# Where a bow mismatch stops the bonding front

## 1. Result and conventions

Two circular wafers of radius $b$ touch at their centres. Heights count upward, and wafer 1 lies on top. Before bonding, wafer $i$ has the stress-free shape $w_i^0=k_ir^2/2$. The mismatch $\Delta k=k_1-k_2$ is positive, so the gap opens towards the rim. The bonded zone is a disc of radius $a$.

Premises:

- Kirchhoff plates with in-plane isotropy, equal Poisson ratio $\nu$ and rigidities $D_i=E_ih_i^3/[12(1-\nu^2)]$;
- small slopes and, up to section 7, energy of bending alone;
- $a$ and $b-a$ large compared with the thicknesses;
- no gravity, gas pressure or outer load, unless a load is named;
- a work of adhesion $W$ per area, equal for closing and reopening.

Let $U$ be the elastic energy at fixed $a$. The elastic cost per newly bonded area is $G=dU/d(\pi a^2)$. With

$$D_s=\frac{D_1D_2}{D_1+D_2},\qquad \beta=\frac{1-\nu}{1+\nu},\qquad s=\frac{a^2}{b^2},$$

the result is

$$G=\frac{2D_s(1+\nu)^2\Delta k^2}{[1+\nu+(1-\nu)s]^2}=\frac{G_0}{(1+\beta s)^2},\qquad G_0=2D_s\Delta k^2 .$$

The front advances where $W>G$ and recedes where $W<G$. Since $G$ falls with $a$, the largest cost is at the centre. If $G_0>W$, the mismatch blocks the unaided start. A front that has passed the point $G=W$ meets a falling cost and runs to the rim.

## 2. Dimensional analysis

**One rigidity.** Both plates have the same quadratic form of bending energy, apart from the factor $D_i$. For two curvature changes $x$ and $y$,

$$D_1x^2+D_2y^2=(D_1+D_2)\left(\frac{D_1x+D_2y}{D_1+D_2}\right)^2+D_s(x-y)^2 .$$

The same split holds for the full form. Contact constrains the opening $\delta=w_1-w_2$ and leaves the weighted mean deflection free. The mean therefore keeps its stress-free shape, and $D_s$ alone sets the cost.

**One function.** The list is now $G,D_s,\Delta k,a,b,\nu$. Since $D_s$ is an energy and $\Delta k$ an inverse length,

$$G=D_s\Delta k^2\,\Phi\!\left(\frac ab,\nu,b\Delta k\right).$$

Linear plate theory makes $U$ quadratic in $\Delta k$, so $b\Delta k$ drops out. What remains is $\Phi(a/b,\nu)$.

**Shear at the interface.** The closed zone has the curvature $(D_1k_1+D_2k_2)/(D_1+D_2)$ for every $a$. Its shape does not change as the front moves on. Faces that lock when they meet therefore gain no shear stress later, and $G$ is the same for locked and for sliding faces.

## 3. Derivation

Let $u=\delta-\Delta k\,r^2/2$ be the departure from the stress-free opening.

**Closed disc.** Here $\delta=0$, and $u$ has curvature $-\Delta k$ in both directions. The energy is

$$U_{\rm in}=\pi a^2D_s(1+\nu)\Delta k^2 .$$

**Open annulus.** It carries no load and its rim is free, so the shear force vanishes at each radius. Hence $u''+u'/r$ is constant and

$$u'=Ar+\frac Br .$$

Continuity of slope at the front gives $u'(a)=-\Delta k\,a$. Zero radial moment at the rim gives $u''+\nu u'/r=0$ at $r=b$. Therefore

$$B=\frac{1+\nu}{1-\nu}\,b^2A,\qquad A=-\frac{(1-\nu)a^2\Delta k}{(1-\nu)a^2+(1+\nu)b^2}.$$

The energy per area is $D_s[(1+\nu)A^2+(1-\nu)B^2/r^4]$. Integrating it from $a$ to $b$ and adding $U_{\rm in}$ gives

$$U=\frac{2\pi D_s(1+\nu)\Delta k^2a^2b^2}{(1+\nu)b^2+(1-\nu)a^2}=\pi b^2G_0\frac{s}{1+\beta s}.$$

Its derivative with respect to $\pi a^2=\pi b^2s$ is the stated $G$.

**Check at the front.** The opening has zero curvature just inside $a$. Just outside,

$$\delta''(a^+)=\Delta k+A-\frac B{a^2}=\frac{2\Delta k}{1+\beta s}.$$

The release per area for a clamped plate edge is $D_s\delta''(a^+)^2/2$, which again equals $G$.

**No overlap.** In the annulus $r\delta'=(\Delta k+A)r^2+B$. This vanishes at $r=a$ and grows with $r$, because $\Delta k+A>0$. The gap stays open.

## 4. Small and large front radius

**Near the centre**, $\beta s\ll1$:

$$G=G_0\left[1-2\beta s+3\beta^2s^2-\dots\right].$$

The leading correction is quadratic in $a/b$. The limit $a\to0$ means $h\ll a\ll b$, with $h$ the thickness.

**Near the rim**, with $t=1-s\ll1$:

$$G=G_b\left[1+(1-\nu)t+\dots\right],\qquad G_b=\frac{(1+\nu)^2}{4}G_0=\frac{D_s(1+\nu)^2\Delta k^2}{2}.$$

For a remaining width $d=b-a\ll b$, $t\simeq2d/b$, so the excess is linear in $d$.

**Crossover.** The two power laws of $1/(1+\beta s)^2$, namely $1$ and $1/(\beta s)^2$, meet at

$$s_\times=\frac1\beta=\frac{1+\nu}{1-\nu}.$$

For $\nu>0$ this lies outside the wafer. The front reaches the rim before the law $G\propto a^{-4}$ sets in.

**Wafer average.** The mean cost over the wafer area is

$$\bar G=\frac{U(b)}{\pi b^2}=\frac{1+\nu}{2}G_0 .$$

Hence $\bar G^2=G_0G_b$: the mean over the area is the geometric mean of the costs at centre and rim.

## 5. Small and large adhesion

Let $\omega=W/G_0$. The total energy, counted from the open pair, is

$$\frac{\Pi}{\pi b^2G_0}=\frac{s}{1+\beta s}-\omega s .$$

Three values of $\omega$ separate four regimes.

| Range of $\omega$ | Behaviour |
|---|---|
| $\omega>1$ | starts unaided and runs to the rim |
| $(1+\nu)/2<\omega<1$ | barrier at the start; the closed pair has the lower energy |
| $(1+\nu)^2/4<\omega<(1+\nu)/2$ | barrier at the start; the closed pair is metastable |
| $\omega<(1+\nu)^2/4$ | recedes from every radius |

**Threshold radius.** In the two middle regimes $G=W$ at

$$s_*=\frac{a_*^2}{b^2}=\frac1\beta\left(\frac1{\sqrt\omega}-1\right).$$

Because $G$ falls with $a$, $\Pi$ has a maximum there. The radius $a_*$ is a point of unstable balance: a smaller bonded disc reopens and a larger one spreads.

The threshold condition $G=W$ is shown by plotting $G/W$ against $a/b$ for one value of $\omega$ in each of the four regimes, with $\nu$ = 0.262 as for the silicon wafers of section 8. In the two middle regimes the falling cost crosses the line $G=W$ at $a_*$, and the crossing lies further out for the smaller $\omega$. The highest curve stays above the line up to the rim, and the lowest stays below it from the centre on.

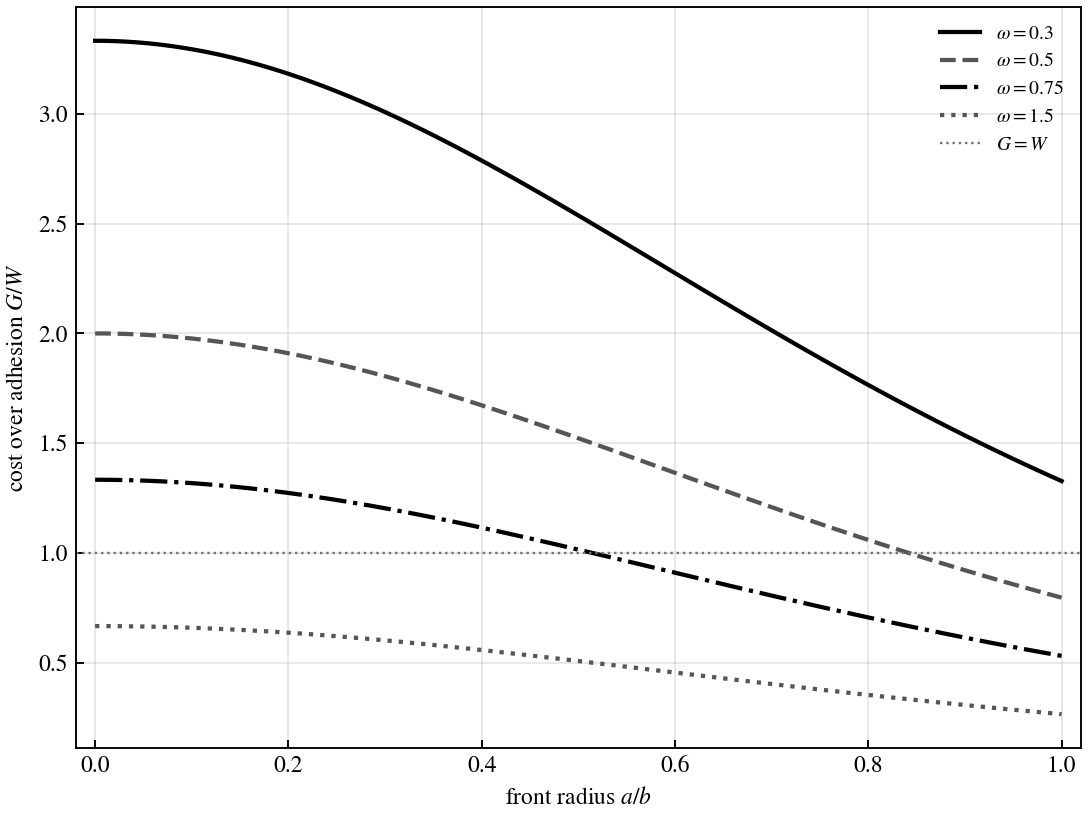

**Barrier.** Insertion of $s_*$ gives

$$\Pi_*=\frac{\pi b^2}{\beta}\left(\sqrt{G_0}-\sqrt W\right)^2 .$$

This is the least work that an outer load must supply to get the front across.

**Just below the start threshold**, with $\epsilon=1-\omega\ll1$:

$$s_*=\frac{\epsilon}{2\beta}\left[1+\frac{3\epsilon}{4}+\dots\right],\qquad
\Pi_*=\frac{\pi b^2G_0\epsilon^2}{4\beta}\left[1+\frac\epsilon2+\dots\right].$$

The radius to be forced grows as $\sqrt\epsilon$, the work as $\epsilon^2$.

**Strong adhesion**, $\omega\gg1$:

$$W-G=W\left[1-\frac{1}{\omega(1+\beta s)^2}\right].$$

The net drive tends to $W$. The correction is of order $1/\omega$ and is largest at the centre.

## 6. Scaling with the other parameters

**Curvature and bow.** Define the bow of a wafer as the height between centre and rim, $B_w=|k|b^2/2$. For equal wafers with equal and opposite bow, $D_s=D/2$ and $\Delta k=4B_w/b^2$, so

$$G_0=\frac{16DB_w^2}{b^4}.$$

At fixed curvature $G_0$ does not depend on $b$. At fixed bow it falls as $b^{-4}$. The start threshold $G_0=W$ lies at

$$B_0=\frac{b^2}{4}\sqrt{\frac WD}\propto b^2h^{-3/2}W^{1/2}.$$

The other two thresholds lie at $B_0\sqrt{2/(1+\nu)}$ and $2B_0/(1+\nu)$. Since $\sqrt\omega=B_0/B_w$, the threshold area is linear in the bow: $s_*=(B_w/B_0-1)/\beta$.

**Thickness ratio.** For one material and $\lambda=h_1/h_2$,

$$D_s=\frac{D_1}{1+\lambda^3}\simeq
\begin{cases}D_1(1-\lambda^3),&\lambda\ll1\\ D_2(1-\lambda^{-3}),&\lambda\gg1.\end{cases}$$

The thinner wafer sets the cost. The crossover is at $\lambda=1$. Halving one thickness of an equal pair at fixed $\Delta k$ multiplies $G_0$ by $2/9$.

**Thinning under a film.** Let a film with force per width $f$ cause the bow of each wafer. For a film much thinner than the wafer, Stoney's formula gives $|k|=6(1-\nu)f/(Eh^2)$. For equal wafers with opposite bow,

$$G_0=4Dk^2=\frac{12(1-\nu)f^2}{(1+\nu)Eh}.$$

The rigidity falls as $h^3$ while $k^2$ grows as $h^{-4}$. At fixed film force, thinning both wafers therefore raises the cost as $1/h$. At fixed curvature it lowers the cost as $h^3$.

**Poisson ratio.** The value $G_0$ at fixed $D_s$ does not contain $\nu$; the fall towards the rim does.

- $|\nu|\ll1$: $G_b/G_0=(1+2\nu+\dots)/4$.
- $\nu=1/2$: $G_b/G_0=9/16$.
- $\nu\to-1$: $\beta\to\infty$, and the cost drops within the small area fraction $s\sim(1+\nu)/2$.

The crossover $s_\times$ enters the wafer at $\nu=0$ and lies inside it for $\nu<0$.

## 7. Large bow: stretching

Flattening a spherical cap also strains its mid-plane. Take the equal pair with opposite bow, fully closed and held flat between rigid, frictionless platens. With radial mid-plane displacement $v$ and lost slope $kr$, the strains are $\varepsilon_r=v'-k^2r^2/2$ and $\varepsilon_\theta=v/r$. Elimination of $v$ gives

$$\frac{d(r\varepsilon_\theta)}{dr}-\varepsilon_r=\frac{k^2r^2}{2}.$$

With force balance $N_\theta=d(rN_r)/dr$ and a free rim, the forces per width are

$$N_r=-\frac{Ehk^2}{16}(b^2-r^2),\qquad N_\theta=-\frac{Ehk^2}{16}(b^2-3r^2).$$

Both wafers deform alike in the plane, so the interface carries no shear. The ratio of stretching to bending energy is

$$\rho=\frac{(1-\nu)k^2b^4}{32h^2}=\frac{1-\nu}{8}\left(\frac{B_w}{h}\right)^2 .$$

For the pair held flat, stretching multiplies the mean cost $\bar G$ by $1+\rho$. The crossover $\rho=1$ lies at $B_w=h\sqrt{8/(1-\nu)}$.

**At the start threshold** $B_w=B_0$ the ratio scales as $\rho\propto Wb^4/(Eh^5)$. It equals 1 at the thickness

$$h_\times=\left[\frac{3(1-\nu)^2(1+\nu)}{32}\,\frac{Wb^4}{E}\right]^{1/5}.$$

For $h\gg h_\times$ bending dominates the energy of the pair held flat at this bow; for $h\ll h_\times$ stretching does.

## 8. Numbers: two silicon wafers

**Wafers.** Diameter 200 mm, thickness 725 µm, equal and opposite bow, orientation (111).

**In-plane isotropy.** For a cubic crystal with compliances $s_{11},s_{12},s_{44}$ and $J=s_{11}-s_{12}-s_{44}/2$, the Young modulus along the unit vector $(l,m,n)$ obeys

$$\frac1E=s_{11}-2J(l^2m^2+m^2n^2+n^2l^2).$$

In the (111) plane $l+m+n=0$, hence $lm+mn+nl=-1/2$, and the bracket is $1/4$ for every direction. For two perpendicular directions in the plane the corresponding sum $\sum l_1^2l_2^2$ is $1/6$. Thus

$$\frac1E=s_{11}-\frac J2,\qquad -\frac\nu E=s_{12}+\frac J6 .$$

**Elastic data.** The compiled values (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give:

- $E$ = 169 GPa and $\nu$ = 0.262;
- $D$ = 5.76 J per wafer and $D_s$ = 2.88 J;
- $\beta$ = 0.585 and $G_b/G_0$ = 0.398.

**Adhesion.** The work of adhesion is an assumed 0.1 J/m². All thresholds below are those of the model with this value.

| Threshold | Bow of each wafer (µm) |
|---|---|
| unaided start, $G_0=W$ | 329 |
| equal energy open and closed, $\bar G=W$ | 415 |
| no bonded radius holds, $G_b=W$ | 522 |

Five bows cover the four regimes. The costs and $a_*$ follow from bending alone; $\rho$ is the stretching ratio of the closed pair held flat.

| $B_w$ (µm) | $G_0$ (J/m²) | $G_b$ (J/m²) | $a_*$ (mm) | $\rho$ (%) | Front |
|---|---|---|---|---|---|
| 50 | 0.00230 | 9.18 × 10⁻⁴ | none | 0.0439 | starts unaided |
| 200 | 0.0369 | 0.0147 | none | 0.702 | starts unaided |
| 400 | 0.147 | 0.0587 | 60.6 | 2.81 | runs once past $a_*$ |
| 450 | 0.187 | 0.0743 | 79.1 | 3.55 | runs once past $a_*$; closed pair metastable |
| 600 | 0.332 | 0.132 | none | 6.32 | recedes from every radius |

**Reading the table.**

- At 50 µm the ratio $\omega$ is 43.4: the regime of strong adhesion.
- At 400 µm an outer load must supply at least 2.47 × 10⁻⁴ J to carry the front to $a_*$. The closed pair held flat keeps the lower energy when stretching is included.
- At a front radius of $10h$ the cost lies 0.612 % below $G_0$. The centre value thus applies to a disc that is still wide compared with the thickness.

**Thinning.** For this radius and adhesion, $h_\times$ = 328 µm. The wafers of the setting are thicker, and at their start threshold $\rho$ is 1.90 %. If films cause the bow, $G_0=W$ is reached at a film force of 1320 N/m on each wafer. At that force, thinning both wafers raises $G_0$ above $W$ and blocks the unaided start.